\section*{Gate-oxide field clamped by the Fowler--Nordheim antenna current}

\subsection*{1. Premises and conventions}

An antenna is a conductor that is exposed to an ion beam or a plasma and is wired to a gate. The charge it collects raises the field in the gate oxide until tunnelling removes charge as fast as it arrives. We derive this steady field, its dependence on the antenna, and the time needed to reach it.

Units are SI; $q>0$ is the elementary charge and $m$ the free-electron mass. Fields, voltages and current densities are magnitudes. The negative electrode is called the emitter: it is the substrate if the antenna collects net positive charge, and the gate if it collects net negative charge. The coordinate $x$ runs from the emitter surface across the oxide.

\begin{enumerate}
\item[P1.] \emph{Geometry.} The gate has area $S_g$ and lies on an oxide of thickness $d$. The antenna has area $S_a$ and lies on a non-conducting field insulator of thickness $d_f$. Both dielectrics have permittivity $\varepsilon$ and form parallel-plate capacitors with the grounded substrate. The antenna ratio is $R=S_a/S_g$.

\item[P2.] \emph{Source.} From time $t=0$ the antenna, initially uncharged, collects a net current density $J_n>0$, the signed contributions of ions, incident electrons and secondary electrons being summed. $J_n$ is uniform, constant in time and independent of the antenna potential. The gate receives current through the antenna alone.

\item[P3.] \emph{Electrostatics.} Antenna and gate form one equipotential. Gate and substrate are ideal conductors of equal work function. The gate oxide holds no charge and is not altered by the current. Its field $F$ is therefore uniform, and the gate voltage is $V=Fd$.

\item[P4.] \emph{Emitter.} The emitter is a free-electron gas of mass $m$ at zero temperature, with Fermi energy $E_F$ measured from its band bottom. The other electrode accepts every transmitted electron and returns none.

\item[P5.] \emph{Barrier.} The oxide conduction-band edge lies at $U(x)=E_F+\phi-qFx$, with barrier height $\phi$ and no image force. In the oxide, motion along $x$ has mass $m_{\mathrm{ox}}$. Motion parallel to the interface keeps its wave vector and the mass $m$, so that the transmission is a function of the normal energy $E_x$.

\item[P6.] \emph{Transmission.} Elastic tunnelling is the sole conduction path. Its probability is taken as the WKB exponential $D=e^{-G}$ with unit prefactor, for an opaque barrier, $G\gg1$.
\end{enumerate}

\subsection*{2. Charge balance}

By P1 and P3 the gate and antenna capacitances are in parallel:
\begin{equation}
C=\frac{\varepsilon S_g}{d}+\frac{\varepsilon S_a}{d_f}.
\end{equation}
Let $j(F)$ be the tunnel current density in the gate oxide. Conservation of charge on the floating conductor gives
\begin{equation}
C\,\frac{\mathrm{d}V}{\mathrm{d}t}=S_aJ_n-S_g\,j(F).
\end{equation}
Insert $V=Fd$ and divide by $S_g$:
\begin{equation}\label{eq:balance}
\varepsilon^{*}\frac{\mathrm{d}F}{\mathrm{d}t}=J-j(F),\qquad
J=RJ_n,\qquad
\varepsilon^{*}=\varepsilon\left(1+\frac{Rd}{d_f}\right).
\end{equation}
In the steady state $j(F)=J$: the oxide carries the collected current density multiplied by $R$. The capacitances enter through $\varepsilon^{*}$, which drops out of this condition.

\subsection*{3. The tunnel current}

\emph{Supply.} With spin, the emitter has $2\,\mathrm{d}^3k/(2\pi)^3$ states per unit volume. The normal velocity obeys $v_x\,\mathrm{d}k_x=\mathrm{d}E_x/\hbar$. Define the depth below the Fermi level by $\eta=E_F-E_x$. At fixed $\eta$ the occupied parallel wave vectors satisfy $\hbar^2k_\parallel^2/2m\le\eta$ and so fill a disc of area $2\pi m\eta/\hbar^2$. Summing $qv_xD$ over the occupied states with $v_x>0$,
\begin{equation}\label{eq:supply}
j=\frac{2q}{(2\pi)^3\hbar}\int_0^{E_F}\frac{2\pi m\eta}{\hbar^2}\,D\,\mathrm{d}\eta
=\frac{qm}{2\pi^2\hbar^3}\int_0^{E_F}\eta\,e^{-G(\eta)}\,\mathrm{d}\eta .
\end{equation}

\emph{Exponent.} By P5, $U-E_x=\phi+\eta-qFx$, which vanishes at $x_t=(\phi+\eta)/qF$. The barrier is triangular if $x_t<d$, that is, if $\eta<qV-\phi$. Then
\begin{equation}
G(\eta)=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m_{\mathrm{ox}}(\phi+\eta-qFx)}\;\mathrm{d}x
=\frac{4\sqrt{2m_{\mathrm{ox}}}\,(\phi+\eta)^{3/2}}{3q\hbar F}.
\end{equation}
Separating the value at the Fermi level,
\begin{equation}\label{eq:B}
G(\eta)=\frac{B}{F}\left(1+\frac{\eta}{\phi}\right)^{3/2},\qquad
B=\frac{4\sqrt{2m_{\mathrm{ox}}\phi^{3}}}{3q\hbar}.
\end{equation}
The slope at $\eta=0$ defines an energy scale $\Delta$:
\begin{equation}\label{eq:Delta}
\frac{1}{\Delta}=G'(0)=\frac{3B}{2\phi F},\qquad
\Delta=\frac{q\hbar F}{2\sqrt{2m_{\mathrm{ox}}\phi}}.
\end{equation}
Put $s=\eta/\Delta$ and write $G=B/F+s+r(s)$. For $\xi\ge0$ the second derivative of $(1+\xi)^{3/2}$ lies between $0$ and $3/4$. Taylor's theorem with $\xi=\eta/\phi=2sF/3B$ therefore bounds the remainder:
\begin{equation}\label{eq:rem}
0\le r(s)\le\frac{B}{F}\,\frac{3\xi^2}{8}=\frac{F}{6B}\,s^2 .
\end{equation}

\emph{Range of integration.} With $r=0$ the integrand of \eqref{eq:supply} is proportional to $se^{-s}$. Its integral over all $s>0$ is $1$, and the part beyond $s_1$ is $(1+s_1)e^{-s_1}$. This motivates one more premise.

\begin{enumerate}
\item[P7.] Both $E_F$ and $qV-\phi$ are large compared with $\Delta$. The triangular form \eqref{eq:B} is used for all $\eta$, and the integral is extended to infinity.
\end{enumerate}

Equation \eqref{eq:supply} becomes
\begin{equation}\label{eq:rho}
j=\frac{qm\Delta^2}{2\pi^2\hbar^3}\,e^{-B/F}\rho,\qquad
\rho=\int_0^\infty s\,e^{-s-r(s)}\,\mathrm{d}s .
\end{equation}
Use $1-r\le e^{-r}\le1$, the bound \eqref{eq:rem}, and $\int_0^\infty s^3e^{-s}\,\mathrm{d}s=6$:
\begin{equation}\label{eq:rhobound}
1-\frac{F}{B}\le\rho\le1 .
\end{equation}
By P6, $G(0)=B/F\gg1$. We set $\rho=1$, which changes the current by at most the fraction $F/B$ of the value so obtained. Inserting \eqref{eq:Delta} gives the Fowler--Nordheim law
\begin{equation}\label{eq:FN}
j(F)=AF^2e^{-B/F},\qquad
A=\frac{q^3}{16\pi^2\hbar\phi}\,\frac{m}{m_{\mathrm{ox}}}.
\end{equation}

\subsection*{4. The steady field}

\emph{Existence and uniqueness.} Differentiating \eqref{eq:FN},
\begin{equation}\label{eq:slope}
j'(F)=A\,(2F+B)\,e^{-B/F}>0\qquad(F>0).
\end{equation}
Also $j\to0$ as $F\to0$ and $j\to\infty$ as $F\to\infty$. A continuous, strictly increasing function with these limits takes each positive value once. For each $J>0$ there is thus one steady field $F_s$, defined by
\begin{equation}\label{eq:steady}
AF_s^2e^{-B/F_s}=J .
\end{equation}

\emph{Solution.} Introduce $w=B/2F_s>0$. Then $F_s=B/2w$, and \eqref{eq:steady} reads
\begin{equation}
\frac{AB^2}{4w^2}\,e^{-2w}=J
\quad\Longleftrightarrow\quad
\left(we^{w}\right)^2=\frac{AB^2}{4J}.
\end{equation}
Since $we^w>0$, the positive square root applies:
\begin{equation}\label{eq:z}
we^{w}=z,\qquad z=\frac{B}{2}\sqrt{\frac{A}{J}} .
\end{equation}
On $w\ge0$ the function $we^w$ rises strictly from $0$ to infinity. Its inverse there is, by definition, the principal Lambert function $W_0$. Hence $w=W_0(z)$, and with $J=RJ_n$,
\begin{equation}\label{eq:result}
\boxed{\;F_s=\frac{B}{2\,W_0\!\left(\dfrac{B}{2}\sqrt{\dfrac{A}{RJ_n}}\right)}\;}
\end{equation}
The argument is a pure number, because $A$ is a current density divided by a field squared and $B$ is a field.

The result holds under P1--P7 with $\rho=1$. In terms of the solution, P6 and P7 require
\begin{equation}\label{eq:valid}
2w\gg1,\qquad qF_sd-\phi\gg\Delta,\qquad E_F\gg\Delta,
\end{equation}
where $\Delta=\phi/3w$ by \eqref{eq:Delta}. Within this range $F_s$ is independent of $d$, $d_f$ and $\varepsilon$. The steady voltage $V_s=F_sd$ is proportional to the oxide thickness.

\emph{Elementary bounds.} Let $L=\ln z$ and suppose $L>1$. The logarithm of \eqref{eq:z} is $w+\ln w=L$. Its left side increases with $w$ and equals $1$ at $w=1$, so $w>1$. Then $w=L-\ln w<L$. Inserting this upper bound in $w=L-\ln w$ gives a lower bound, and inserting the lower bound gives a new upper bound:
\begin{equation}
L-\ln L<w<L-\ln(L-\ln L).
\end{equation}
Consequently
\begin{equation}\label{eq:bounds}
\frac{B}{2\,[L-\ln(L-\ln L)]}<F_s<\frac{B}{2\,(L-\ln L)} .
\end{equation}
The antenna enters these bounds through $L=\ln(B\sqrt{A}/2\sqrt{J_n})-\tfrac12\ln R$, hence logarithmically.

\subsection*{5. Strength of the clamp}

Take the logarithmic differential of \eqref{eq:steady} and use $B/F_s=2w$:
\begin{equation}
\mathrm{d}\ln J=\mathrm{d}\ln A+(2+2w)\,\mathrm{d}\ln F_s-2w\,\mathrm{d}\ln B .
\end{equation}
Define $n=2(1+w)$. At fixed barrier,
\begin{equation}\label{eq:sens}
\frac{\partial\ln F_s}{\partial\ln R}=\frac{\partial\ln F_s}{\partial\ln J_n}=\frac{1}{n}.
\end{equation}
This is the clamp: a small relative change of the collected current changes the field by a relative amount $n$ times smaller, and $n\gg1$ by \eqref{eq:valid}. The prefactor is suppressed in the same way, $\partial\ln F_s/\partial\ln A=-1/n$. Restoring the factor $\rho$ of \eqref{eq:rho} multiplies $A$ by $\rho$, and so raises $F_s$, to first order, by the fraction $-(\ln\rho)/n$.

The barrier parameters act differently. Inserting $A$ and $B$ in \eqref{eq:z},
\begin{equation}\label{eq:zexplicit}
z=\frac{\phi}{3\pi}\sqrt{\frac{qm}{2\hbar^3J}} .
\end{equation}
The mass $m_{\mathrm{ox}}$ has cancelled, so $F_s\propto B\propto\sqrt{m_{\mathrm{ox}}}$. For the barrier height, $A\propto\phi^{-1}$ and $B\propto\phi^{3/2}$ give
\begin{equation}\label{eq:sensphi}
\frac{\partial\ln F_s}{\partial\ln\phi}=\frac{1+3w}{2(1+w)} .
\end{equation}
The field is thus $1+3w$ times more sensitive to $\phi$ than to $R$.

\subsection*{6. Approach to the steady state}

The charging transient starts at $F=0$ and passes through fields at which P7 is not met. For the transient we add a premise.

\begin{enumerate}
\item[P8.] The law \eqref{eq:FN} is taken as the conduction law at all fields from zero upward, and it follows the field instantaneously.
\end{enumerate}

By \eqref{eq:balance} and \eqref{eq:slope}, $F$ rises when $F<F_s$ and falls when $F>F_s$. The steady state is stable. Introduce
\begin{equation}\label{eq:tc}
y=\frac{F}{F_s},\qquad t_c=\frac{\varepsilon^{*}F_s}{J},
\end{equation}
where $t_c$ is the time in which the capacitance would charge to $F_s$ without tunnelling. Dividing \eqref{eq:FN} by \eqref{eq:steady}, the balance \eqref{eq:balance} becomes
\begin{equation}
t_c\frac{\mathrm{d}y}{\mathrm{d}t}=1-g(y),\qquad
g(y)=\frac{j}{J}=y^2\exp\left[-2w\left(\frac1y-1\right)\right].
\end{equation}
Separating variables with $y(0)=0$,
\begin{equation}\label{eq:time}
t(y)=t_c\int_0^y\frac{\mathrm{d}u}{1-g(u)},\qquad 0\le y<1 .
\end{equation}
Now $g(1)=1$ and $g'(1)=n$, so $1-g\simeq n(1-y)$ near $y=1$. The integral diverges logarithmically as $y\to1$. The field approaches $F_s$ from below, without overshoot, and the last part of the gap closes exponentially with time constant
\begin{equation}\label{eq:tau}
\tau=\frac{t_c}{n}.
\end{equation}

To bound \eqref{eq:time}, note that $\ln u\le-(1-u)$ and $1/u-1\ge1-u$ for $0<u\le1$. Therefore $0<g(u)\le e^{-n(1-u)}$. The function $1/(1-e^{-n(1-u)})$ has the antiderivative $u-n^{-1}\ln(1-e^{-n(1-u)})$, so that
\begin{equation}\label{eq:tbound}
y\le\frac{t(y)}{t_c}\le y+\frac1n\ln\frac{1-e^{-n}}{1-e^{-n(1-y)}} .
\end{equation}
At fixed $y<1$ the two bounds merge as $n\to\infty$. For large $n$ the transient is a linear ramp of duration close to $t_c$, rounded off over a time of order $\tau$.

\subsection*{7. Consequences}

\emph{Varying source.} Weaken P2 by letting the net current density depend on time or on the antenna potential, while staying between $0$ and a constant $J_{n,\max}$. Let $F_{s,\max}$ be the value of \eqref{eq:result} at $J_{n,\max}$. For $F>F_{s,\max}$ we have $j(F)>RJ_{n,\max}$, so \eqref{eq:balance} gives $\mathrm{d}F/\mathrm{d}t<0$. A field that starts at zero cannot enter this region. Equation \eqref{eq:result}, evaluated at the peak current, is then an upper bound on the field.

\emph{Antenna limit.} Since $j$ increases with $F$, a prescribed limit $F_s\le F_{\mathrm{lim}}$ is equivalent to $RJ_n\le j(F_{\mathrm{lim}})$, or
\begin{equation}\label{eq:Rmax}
R\le R_{\mathrm{lim}}=\frac{AF_{\mathrm{lim}}^2}{J_n}\,e^{-B/F_{\mathrm{lim}}},
\end{equation}
provided that \eqref{eq:valid} holds at $F_{\mathrm{lim}}$.

\emph{Charge through the oxide.} Return to constant $J_n$ and integrate \eqref{eq:balance} over an exposure time $t_e$. The charge passed per unit gate area is
\begin{equation}
Q=\int_0^{t_e}j\,\mathrm{d}t=Jt_e-\varepsilon^{*}F(t_e).
\end{equation}
With $0<F(t_e)<F_s$ and \eqref{eq:tc},
\begin{equation}\label{eq:Q}
RJ_n(t_e-t_c)<Q<RJ_nt_e .
\end{equation}
For $t_e\gg t_c$ the passed charge is proportional to $R$, whereas the field depends on $R$ logarithmically. The clamp limits the field but not the charge.

\subsection*{8. Numerical illustration}

Take a test antenna with $R=100000$ on $d=10$ nm of SiO$_2$, collecting $J_n=1.0 \times 10^{-6}\ \mathrm{A/cm^2}$. Represent the oxide by a model with the assumed parameters $\phi=3.1$ eV, $m_{\mathrm{ox}}=0.5\,m$ and $\varepsilon=3.9\,\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity. Assume also a field insulator with $d_f=1000$ nm and an emitter with $E_F\gg\Delta$. All results below belong to this model.

\emph{Steady field.} The oxide must carry $J=RJ_n=0.100\ \mathrm{A/cm^2}$. Equations \eqref{eq:FN} and \eqref{eq:B} give
\begin{equation}
A=9.94 \times 10^{-7}\ \mathrm{A/V^2},\qquad B=263.6\ \mathrm{MV/cm}.
\end{equation}
Then $z=4.16 \times 10^{5}$ and $w=W_0(z)=10.58$, and \eqref{eq:result} yields
\begin{equation}
F_s=12.46\ \mathrm{MV/cm},\qquad V_s=12.46\ \mathrm{V}.
\end{equation}
With $L=12.94$, the elementary bounds \eqref{eq:bounds} place $F_s$ between $12.44$ and $12.70$ MV/cm.

\emph{Conditions.} The exponent at the Fermi level is $2w=21.2$. The tunnelling distance there is $\phi/qF_s=2.49$ nm, less than $d$. The energy scale is $\Delta=0.0977$ eV, and $(qV_s-\phi)/\Delta=95.8$. The first two conditions \eqref{eq:valid} are met. Quadrature of \eqref{eq:rho} gives $\rho=0.957$, above the lower bound $0.953$ of \eqref{eq:rhobound}. Restoring $\rho$ would raise $F_s$ by $0.19\,\%$ to first order.

\emph{Clamp.} Here $n=23.2$, so the logarithmic sensitivity to $R$ is $0.0432$, against $1.41$ for $\phi$. An antenna ten times smaller gives $11.3$ MV/cm, and one ten times larger gives $13.8$ MV/cm. A chosen limit $F_{\mathrm{lim}}=10$ MV/cm corresponds by \eqref{eq:Rmax} to $R_{\mathrm{lim}}=353$, which the test antenna exceeds.

The antenna ratio $R$ is varied in the plot, which shows the steady field \eqref{eq:result} and its bounds \eqref{eq:bounds} at fixed $J_n=1.0 \times 10^{-6}\ \mathrm{A/cm^2}$, $\phi=3.1$ eV and $m_{\mathrm{ox}}=0.5\,m$. Over six decades of $R$ the field rises by less than a factor of two, crossing $F_{\mathrm{lim}}$ at $R_{\mathrm{lim}}$. The lower bound nearly coincides with $F_s$ throughout, and the upper bound lies slightly above it.

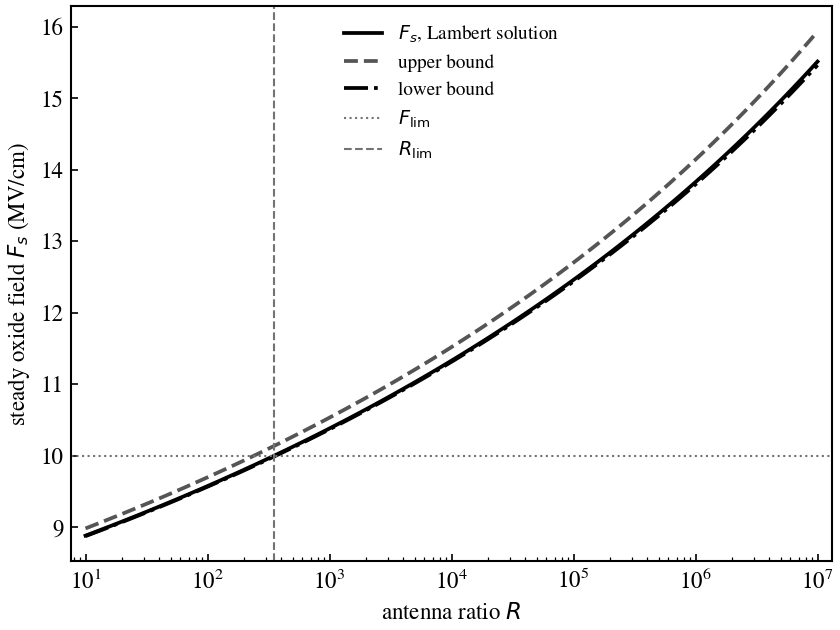

\emph{Transient and charge.} The antenna capacitance gives $\varepsilon^{*}/\varepsilon=1001$, whence $t_c=43.1$ ms and $\tau=1.86$ ms. By quadrature of \eqref{eq:time}, the field reaches $y=0.99$ after $45.4$ ms; the upper bound \eqref{eq:tbound} is $45.6$ ms. In an exposure of $t_e=10$ s the oxide therefore spends all but a fraction $0.0045$ of the time between $0.99\,F_s$ and $F_s$. By \eqref{eq:Q} it passes a charge between $0.996$ and $1.000\ \mathrm{C/cm^2}$.